# Planar channelling of Si in a {110} model of GaAs: how the critical angle responds

## Question

Si ions of energy 5.0 MeV travel nearly parallel to the {110} planes of a zinc-blende model crystal at 300 K. One condition is changed at a time:

1. the ion energy is halved;
2. Si is replaced by Se at the same energy;
3. the crystal is heated to 600 K;
4. the cubic cell edge grows by 4 %;
5. the beam is aligned with a ⟨110⟩ row instead of a {110} plane.

For each change, find the sign and size of the effect on the critical angle.

## Model and conventions

- SI units; $K=Z_1Z_2e^2/(4\pi\varepsilon_0)$. Angles are in radians in formulas and in degrees in the results.
- Atomic numbers: Si 14, Ga 31, As 33, Se 34. Each {110} plane holds Ga and As in equal numbers. The model gives every site the mean $Z_2$ = 32.
- Assumed cell edge $a_L$ = 0.565 nm. Plane spacing $d_p=a_L/(2\sqrt2)$. With 8 atoms per cell, the areal density of a plane is $Nd_p=2\sqrt2/a_L^2$.
- Assumed rms thermal displacement normal to the plane: $u$ = 0.009 nm at 300 K.
- Assumed ion–atom potential (Lindhard's standard form):

$$V(s)=K\left[\frac1s-\frac1{\sqrt{s^2+b^2}}\right],\qquad b^2=3a^2,$$

with the Thomas–Fermi screening radius, $a_0$ being the Bohr radius,

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.$$

- The ion loses no energy, and the field is that of the two planes bounding the channel.

## Potential of one plane

Smear the atoms uniformly over the plane. At distance $y$ from it,

$$Y(y)=Nd_p\int_0^\infty 2\pi r\,V\!\left(\sqrt{y^2+r^2}\right)dr .$$

Put $s^2=y^2+r^2$, so $r\,dr=s\,ds$:

$$Y(y)=2\pi K Nd_p\int_{|y|}^{\infty}\left[1-\frac{s}{\sqrt{s^2+b^2}}\right]ds
=2\pi K Nd_p\left[\sqrt{y^2+3a^2}-|y|\right].$$

The upper limit contributes nothing, since $s-\sqrt{s^2+b^2}\to0$.

## Barrier and critical angle

Between planes at $0$ and $d_p$ the potential is $U(y)=Y(y)+Y(d_p-y)$. The linear terms add up to a constant. With $A=2\pi KNd_p$, the barrier from mid-channel to a distance $y_c$ is

$$U(y_c)-U(d_p/2)=A\,g,$$

$$g=\sqrt{y_c^2+b^2}+\sqrt{(d_p-y_c)^2+b^2}-\sqrt{d_p^2+4b^2}.$$

$U$ depends on $y$ alone, so the transverse energy is conserved. Let $\psi$ be the angle to the plane at mid-channel. The transverse kinetic energy there is $E\sin^2\psi$, taken as $E\psi^2$ for small $\psi$. The ion turns at $y_c$ when

$$E\psi_c^2=A\,g\quad\Rightarrow\quad \psi_c=\sqrt{\frac{2\pi KNd_p\,g}{E}} .$$

Assumed criterion for the closest permitted approach: $y_c^2=a^2+u^2$.

**Scale.** For $u=0$ and $d_p\to\infty$, $y_c=a$ and $g\to\sqrt{a^2+3a^2}-a=a$. Then $\psi_c$ becomes

$$\psi_a=\sqrt{\frac{2\pi KNd_p\,a}{E}} .$$

**Condition for smearing.** Over the mean in-plane atomic distance $1/\sqrt{Nd_p}$ the ion should shift sideways by less than $y_c$, that is $\psi_c/\sqrt{Nd_p}<y_c$. The planar cases below meet this condition.

**Starting case.**

- $a$ = 0.0118 nm, $y_c$ = 0.0148 nm, $d_p$ = 0.200 nm
- $g$ = 0.00738 nm, barrier $Ag$ = 265 eV
- $\psi_c$ = 0.417°

**A tool for the signs.** Let $f(t)=t/\sqrt{t^2+b^2}$. Its derivative $b^2/(t^2+b^2)^{3/2}$ is positive, so $f$ increases. Then

$$\frac{\partial g}{\partial y_c}=f(y_c)-f(d_p-y_c)<0,\qquad
\frac{\partial g}{\partial d_p}=f(d_p-y_c)-f(d_p/2)>0$$

for $0<y_c<d_p/2$.

## Change 1: energy halved

**Reasoning.** The barrier does not contain $E$. The same transverse energy now corresponds to a larger angle, so $\psi_c$ rises by the factor $\sqrt2$.

**Calculation.** At 2.5 MeV, $\psi_c$ = 0.590°, up from 0.417°.

## Change 2: Se instead of Si

**Reasoning.** Two effects compete. The larger nuclear charge raises $K$ in proportion to $Z_1$, while the screening radius shrinks. For the scale,

$$\frac{\partial\ln\psi_a}{\partial\ln Z_1}=\frac12-\frac16\,\frac{Z_1^{2/3}}{Z_1^{2/3}+Z_2^{2/3}} .$$

The fraction lies between 0 and 1, so the exponent lies between 1/3 and 1/2: charge wins. With a charge ratio of 2.43, the scale must grow by a factor between 1.34 and 1.56. The ion mass does not enter at fixed energy.

**Calculation.** The screening radius falls to 0.0103 nm. With the new $b$ and $y_c$, $g$ = 0.00651 nm and $\psi_c$ = 0.611°. The factor is 1.46, inside the predicted interval.

## Change 3: crystal heated

**Reasoning.** Hold the cell edge fixed and treat the vibrations as classical and harmonic. Equipartition gives $u^2\propto T$. Larger $u$ moves $y_c$ away from the plane, where the potential is lower. The barrier and $\psi_c$ therefore fall. To first order in the shift $\Delta y_c$,

$$\frac{\Delta\psi_c}{\psi_c}\approx-\frac{f(d_p-y_c)-f(y_c)}{2g}\,\Delta y_c .$$

With $\Delta y_c$ = 0.00252 nm, this predicts a fall of 6.9 %.

**Calculation.** $g$ drops to 0.00643 nm and $\psi_c$ to 0.389°, a fall of 6.6 %. The scale $\psi_a$ contains no $u$ and gives no change.

How much barrier is lost when heating moves the closest approach away from the plane? The plot shows the potential of a Si ion relative to mid-channel, from one plane to the middle of the channel, for the fixed cell edge $a_L$ = 0.565 nm. Between the two marked values of $y_c$ the curve is steep, and the barrier falls from 265 eV at 300 K to 231 eV at 600 K.

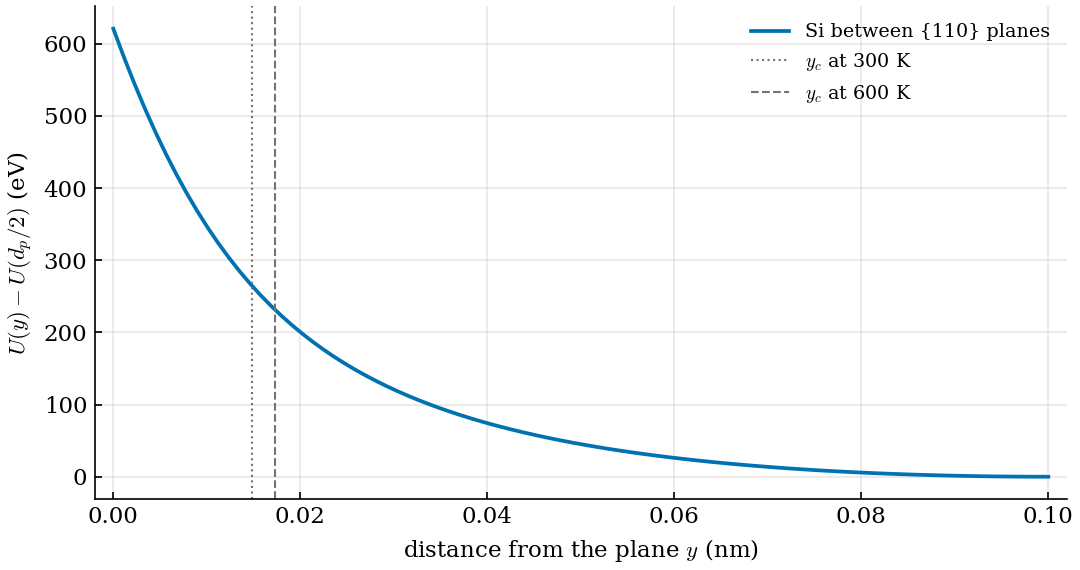

**Restoring the angle.** Since $\psi_c^2\propto g/E$, the energy must fall by the same factor as $g$. The hot crystal has the original critical angle at 4.36 MeV.

## Change 4: larger cell edge

**Reasoning.** Keep $a$ and $u$ fixed. The areal density varies as $a_L^{-2}$, which alone gives $\psi_c\propto a_L^{-1}$. The wider channel also lowers the mid-channel potential relative to $U(y_c)$ at given $A$, which raises $g$. Together,

$$\frac{\partial\ln\psi_c}{\partial\ln a_L}=-1+\frac{d_p}{2g}\left[f(d_p-y_c)-f(d_p/2)\right].$$

The second term is 0.191. It opposes the loss of density without cancelling it, so $\psi_c$ falls. The first-order prediction for the 4 % expansion is a fall of 3.2 %.

**Calculation.** $\psi_c$ = 0.404°, a fall of 3.1 %. Density alone would give 3.8 %.

## Change 5: row instead of plane

**Reasoning.** Atoms in a ⟨110⟩ row are $d=a_L/\sqrt2$ apart. Smearing them along an isolated row gives, at distance $\rho$,

$$U_r(\rho)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{\rho^2+z^2}\right)dz
=\frac Kd\ln\!\left(1+\frac{b^2}{\rho^2}\right).$$

Let the ion start far from the row, where $U_r=0$, and use the same closest distance $y_c$. Then $E\psi_r^2=U_r(y_c)$. Because $Nd_p\,d=2/a_L$,

$$\left(\frac{\psi_r}{\psi_c}\right)^2=\frac{a_L}{4\pi g}\ln\!\left(1+\frac{b^2}{y_c^2}\right).$$

For a size estimate, insert the limiting values $g=a$ and $y_c=a$. The logarithm becomes $\ln4$, and the angle should rise by a factor of 2.30. The rise comes from the large ratio of cell edge to screening radius.

**Calculation.** With the full $g$ and $y_c$, $\psi_r$ = 1.06°, larger than the planar angle by a factor of 2.54. The sideways shift per atom, $\psi_r d$ = 0.00740 nm, is below $y_c$, as smearing along the row requires.

## Results

| Change | Critical angle (°) | Factor on critical angle | Factor from $\psi_a$ alone |
|---|---|---|---|
| none | 0.417 | 1 | 1 |
| energy halved | 0.590 | 1.41 | 1.41 |
| Se for Si | 0.611 | 1.46 | 1.46 |
| crystal heated | 0.389 | 0.934 | 1 |
| cell edge enlarged | 0.404 | 0.969 | 0.962 |
| row for plane | 1.06 | 2.54 | not defined |

These are results of the model, since they rest on the assumed cell edge, displacement, potential and closest approach. The scale $\psi_a$ carries the full energy dependence. The response to heating comes entirely from $g$, and the response to expansion needs both the areal density and $g$.